## Question

**Which surface stress sets the stripe width on Si(100): the mean or the difference?**

Take a model of flat Si(100) covered by alternating (2×1) and (1×2) terraces of equal width $L$. The two terminations are the same dimerised layer turned by a right angle, with surface stress $\sigma_\parallel$ along the dimer bond and $\sigma_\perp$ across it, tension counted positive.

I assume the following round model parameters: $\sigma_\parallel$ = 1.2 N/m, $\sigma_\perp$ = 0.2 N/m, a boundary energy $C_1$ = 30 meV/nm and a core cutoff $a$ = 0.4 nm.

Every boundary costs energy, so why should the surface choose a finite $L$? The two terminations cover equal areas, so can I calculate the elastic relaxation from their mean stress? If I can't, how far off would the width be?

## Answer

Using the mean stress is wrong. The stripes are driven by the stress *difference* between the domains, and the mean drops out of the energy. With your parameters, the mean gives a width too large by a factor of 15.4.

### Model and conventions

The crystal fills $z\le 0$. The boundaries are straight lines along $y$ at $x=nL$, with $n$ an integer, so the period of the pattern is $2L$. The stress component $\sigma_{xx}$ of the surface layer equals $\sigma_\parallel$ for $0<x<L$ and $\sigma_\perp$ for $L<x<2L$, and $\sigma_{xy}=0$ in both domains. Define

$$\bar\sigma=\frac{\sigma_\parallel+\sigma_\perp}{2},\qquad F=\sigma_\parallel-\sigma_\perp .$$

Your values give $\bar\sigma$ = 0.70 N/m and $F$ = 1.0 N/m. The remaining premises are these:

- The substrate is a flat, isotropic, linearly elastic half-space with shear modulus $\mu$ and Poisson ratio $\nu$. The boundaries have no height in the model.
- The deformation is plane strain, with $u_y=0$ and no dependence on $y$, so $\sigma_{yy}$ does no work. The mean in-plane strain is held at zero, so the displacement has period $2L$.
- The surface stresses do not depend on strain.
- $C_1>0$ is the energy per unit length of a boundary, averaged over the two boundaries in a period. It is independent of $L$ and excludes the elastic relaxation calculated below.
- Each boundary is smeared with the normalised Lorentzian $w(x)=a/[\pi(x^2+a^2)]$. This defines the cutoff $a$.
- The width is found by minimising the energy per unit area $E$, measured from a single-domain surface. The two unstrained terminations have the same energy, since one is the other rotated.

For the substrate I take the compiled elastic constants of silicon (Oses 2018): $c_{11}$ = 165.64 GPa, $c_{12}$ = 63.94 GPa and $c_{44}$ = 79.51 GPa. The isotropic model is defined by their Voigt average,

$$\mu=\frac{c_{11}-c_{12}+3c_{44}}{5},\qquad B=\frac{c_{11}+2c_{12}}{3},\qquad \nu=\frac{3B-2\mu}{2(3B+\mu)},$$

where $B$ is the bulk modulus. This gives $\mu$ = 68.0 GPa and $\nu$ = 0.218. All widths and energies below rest on the assumed surface parameters and are results of this model.

### The wrong attempt

**This calculation contains one false line, and its result is wrong.**

**Step 1: response of the substrate.** Apply a tangential force per unit area $f(x)=f_q\cos qx$ to the surface, with $q>0$. The displacement is

$$
\begin{aligned}
u_x&=\frac{f_q}{2\mu q}\,\bigl[2(1-\nu)+qz\bigr]\,e^{qz}\cos qx,\\
u_z&=\frac{f_q}{2\mu q}\,\bigl[qz-(1-2\nu)\bigr]\,e^{qz}\sin qx .
\end{aligned}
\tag{1}
$$

This field satisfies the Navier equation $(1-2\nu)\nabla^2\mathbf u+\nabla(\nabla\cdot\mathbf u)=0$ and decays into the bulk. At $z=0$ it has shear traction $f_q\cos qx$ and zero normal traction. The tangential displacement of the surface, written $u(x)$ from here on, is

$$u(x)=\frac{1-\nu}{\mu q}\,f_q\cos qx. \tag{2}$$

Let $\langle\cdots\rangle$ denote the average over a period. The applied force contributes $-\langle fu\rangle$ to the energy per area, and by Clapeyron's theorem the bulk stores $\tfrac12\langle fu\rangle$ in equilibrium. The relaxation energy of this mode is therefore

$$E_{\rm el}=-\tfrac12\langle fu\rangle=-\frac{(1-\nu)f_q^2}{4\mu q}. \tag{3}$$

**Step 2: strength of the boundary force.** The attempt treats each terrace as a membrane under the average tension, pulling on its edge. It takes the force per unit length of boundary to be

$$P=\bar\sigma\qquad\text{(wrong)}. \tag{4}$$

**Step 3: the array of forces.** Successive boundaries lead from (1×2) to (2×1) and back again, so their forces are given alternating signs. The Fourier transform of $w$ is $e^{-|q|a}$, and the alternation removes the even harmonics:

$$f(x)=P\sum_{n=-\infty}^{\infty}(-1)^n\,w(x-nL)=\frac{2P}{L}\sum_{m=1,3,5,\dots}e^{-m\pi a/L}\cos\frac{m\pi x}{L}. \tag{5}$$

Different harmonics are orthogonal, so their energies add. Insert $q=m\pi/L$ and $f_q=(2P/L)\,e^{-m\pi a/L}$ into (3), and use $\sum_{m\ \rm odd}e^{-2mb}/m=\tfrac12\ln\coth b$ with $b=\pi a/L$:

$$E_{\rm el}=-\frac{(1-\nu)P^2}{\pi\mu L}\sum_{m\ \rm odd}\frac{e^{-2m\pi a/L}}{m}=-\frac{(1-\nu)P^2}{2\pi\mu L}\,\ln\coth\frac{\pi a}{L}. \tag{6}$$

**Step 4: minimisation.** For $L\gg\pi a$, replace $\coth(\pi a/L)$ by $L/(\pi a)$. There is one boundary per width $L$, which adds $C_1/L$. With the abbreviation $K=(1-\nu)P^2/(2\pi\mu)$,

$$E=\frac{C_1}{L}-\frac{K}{L}\ln\frac{L}{\pi a},\qquad \frac{dE}{dL}=\frac{K}{L^2}\left[\ln\frac{L}{\pi a}-1-\frac{C_1}{K}\right]. \tag{7}$$

For $K>0$ the bracket rises through zero once, and that point is the minimum. With (4), and a tilde to mark the wrong quantities,

$$\tilde C_2=\frac{(1-\nu)\bar\sigma^2}{2\pi\mu},\qquad \tilde L_0=\pi a\,\exp\left(1+\frac{C_1}{\tilde C_2}\right)\qquad\text{(wrong)}. \tag{8}$$

The numbers are $\tilde C_2$ = 5.60 meV/nm and $\tilde L_0$ = 727 nm, with an energy $-\tilde C_2/\tilde L_0$ = −0.00769 meV/nm² at the minimum.

### The symptom

Equation (8) has the right dimensions and gives a width far above the cutoff, so neither of those checks exposes it. What exposes it is that **it does not contain $F$**.

Keep $\bar\sigma$ fixed and let the anisotropy vanish, so that $\sigma_\parallel=\sigma_\perp=\bar\sigma$. The surface stress is now uniform. A displacement $u(x)$ changes the energy of the surface layer by stress times strain, which averages to

$$\bar\sigma\left\langle\frac{du}{dx}\right\rangle=\bar\sigma\,\frac{u(2L)-u(0)}{2L}=0. \tag{9}$$

The layer gains nothing from a periodic deformation, and the bulk pays a positive strain energy for it. The substrate therefore stays undeformed, and $E=C_1/L$. This is positive and decreases steadily with $L$, so the surface is best off with no boundaries.

For the same surface, (8) still predicts stripes of width 727 nm with an energy *below* that of the single domain. The attempt contradicts its own model.

The opposite limit fails too. For $\sigma_\parallel=-\sigma_\perp\ne0$ the mean vanishes, and (8) predicts no relaxation. Yet shrinking the tensile terraces and widening the compressed ones lowers the energy of the layer in first order in the displacement, while the bulk cost is of second order. That surface must relax.

### The faulty line

The false line is (4). Cut out a narrow strip of the surface layer containing a sharp boundary at $x=0$. The terrace on the right pulls it towards $+x$ with a force $\sigma_\parallel$ per unit length. The terrace on the left pulls it towards $-x$ with $\sigma_\perp$. The net force passed to the substrate is

$$P=\sigma_\parallel-\sigma_\perp=F. \tag{10}$$

At $x=L$ the two terraces have changed sides, and the force is $-F$.

The attempt kept one of the two pulls, gave it the average size and dropped the opposing one. Used consistently on both sides, the mean stress would have given $\bar\sigma-\bar\sigma=0$. By (10), the force array with $P=\bar\sigma$ belongs to a different surface, one whose two terminations *differ* by $\bar\sigma$.

### The mended derivation

Start from the stress profile, so that the force follows from the energy. The profile is a square wave that departs from its mean by $\pm F/2$ and so jumps by $F$ at each boundary. After smearing with $w$,

$$\sigma_{xx}(x)=\bar\sigma+\frac{2F}{\pi}\sum_{m\ \rm odd}\frac{e^{-m\pi a/L}}{m}\sin\frac{m\pi x}{L}. \tag{11}$$

The layer couples to the deformation through $\langle\sigma_{xx}\,du/dx\rangle$. Integrate by parts; the end terms cancel by periodicity:

$$\left\langle\sigma_{xx}\frac{du}{dx}\right\rangle=-\left\langle\frac{d\sigma_{xx}}{dx}\,u\right\rangle .$$

This has the form $-\langle fu\rangle$ used in step 1, which identifies the force per unit area as the gradient of the stress:

$$f(x)=\frac{d\sigma_{xx}}{dx}=\frac{2F}{L}\sum_{m\ \rm odd}e^{-m\pi a/L}\cos\frac{m\pi x}{L}. \tag{12}$$

The mean stress has disappeared on differentiation. Equation (12) is (5) with $P=F$, in agreement with the force balance (10), and it also establishes the alternating signs.

Equations (6) and (7) were derived for arbitrary $P$, so they carry over:

$$E(L)=\frac{C_1}{L}-\frac{C_2}{L}\ln\coth\frac{\pi a}{L},\qquad C_2=\frac{(1-\nu)F^2}{2\pi\mu}. \tag{13}$$

For $L\gg\pi a$ the energy and the position of its minimum are

$$\boxed{\;E(L)=\frac{C_1}{L}-\frac{C_2}{L}\ln\frac{L}{\pi a},\qquad L_0=\pi a\,\exp\left(1+\frac{C_1}{C_2}\right)\;} \tag{14}$$

The period is $2L_0$, and the energy at the minimum is $E(L_0)=-C_2/L_0$.

This explains the finite width. Each boundary costs a fixed $C_1$ per unit length and gains $C_2\ln[L/(\pi a)]$, which grows without bound as the boundaries move apart. For any $F\ne0$ the gain exceeds the cost once $L>L_0/e$, so stripes lie below the single domain. Beyond $L_0$, the fall in the number of boundaries per area outweighs the further logarithmic gain of each.

Both limits now come out right. As $F\to0$, $C_2$ vanishes and $L_0$ diverges, leaving the single domain. For $\sigma_\parallel=-\sigma_\perp\ne0$ we have $F=2\sigma_\parallel$, and the width is finite.

Your parameters give $C_2$ = 11.4 meV/nm and $L_0$ = 47.24 nm. The condition $L_0\gg\pi a$ holds, since $L_0/(\pi a)$ = 37.6. Minimising (13) numerically, without the large-$L$ replacement, gives 47.21 nm, which is smaller by 0.071 %.

### The size of the error

Dividing the wrong results (8) by the mended ones gives

$$\frac{\tilde C_2}{C_2}=\frac{\bar\sigma^2}{F^2},\qquad \frac{\tilde L_0}{L_0}=\exp\left[\frac{C_1}{C_2}\left(\frac{F^2}{\bar\sigma^2}-1\right)\right]. \tag{15}$$

The error in the force is first squared and then exponentiated. For the model Si(100) surface:

| Quantity | Mean stress (wrong) | Stress difference (right) |
|---|---|---|
| Boundary force (N/m) | 0.70 | 1.0 |
| Elastic coefficient (meV/nm) | 5.60 | 11.4 |
| $C_1$ divided by that coefficient | 5.36 | 2.63 |
| Stripe width (nm) | 727 | 47.2 |
| Period (nm) | 1450 | 94.5 |
| Energy at the minimum (meV/nm²) | −0.00769 | −0.242 |

A force that is too small by 30 % makes the width and the period too large by a factor of 15.4. It makes the energy gain of the striped surface too small by a factor of 31.4.

The error has no fixed sign. Add the same isotropic stress to both terminations, which changes $\bar\sigma$ and leaves $F$ alone. The correct width stays at 47.2 nm, while the wrong one moves as follows for three further assumed values of the mean:

| $\bar\sigma$ (N/m) | $\sigma_\parallel$ (N/m) | $\sigma_\perp$ (N/m) | $\tilde L_0$ (nm) | $\tilde L_0/L_0$ |
|---|---|---|---|---|
| 0.6 | 1.1 | 0.1 | 5040 | 107 |
| 1.0 | 1.5 | 0.5 | 47.2 | 1 |
| 1.5 | 2.0 | 1.0 | 11.0 | 0.232 |

By (15), the slip overestimates the width when $|\bar\sigma|<|F|$ and underestimates it when $|\bar\sigma|>|F|$. The two widths coincide when $|\bar\sigma|=|F|$, that is, when one principal stress is three times the other, as in the middle row. Agreement for one pair of stresses therefore does not establish the formula: the width must also stay unchanged when the same constant is added to $\sigma_\parallel$ and $\sigma_\perp$.

The mean stress $\bar\sigma$ is varied in the plot, with $F$ = 1.0 N/m, $C_1$ = 30 meV/nm and $a$ = 0.4 nm held fixed. The correct width (14) stays at 47.2 nm, while the wrong width (8) falls through orders of magnitude and crosses it at $\bar\sigma=F$. At your $\bar\sigma$ = 0.70 N/m, the gap between the curves on the logarithmic axis is the factor of 15.4.

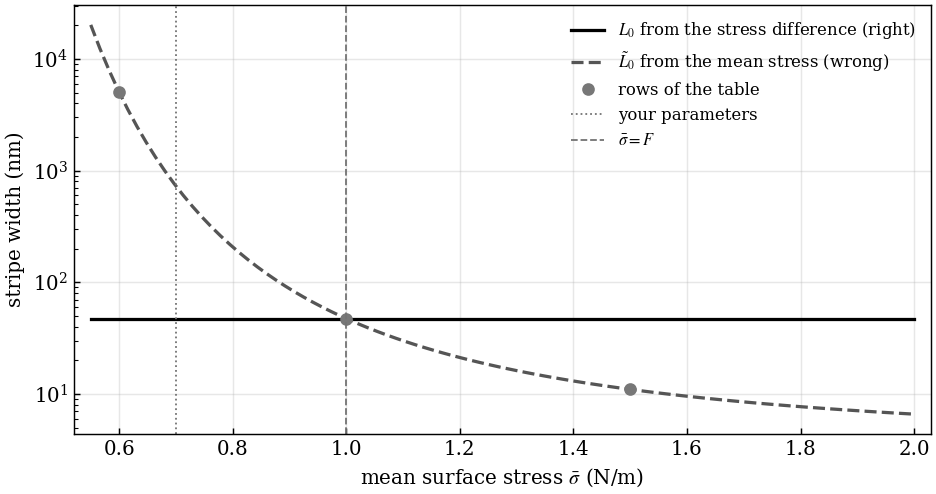

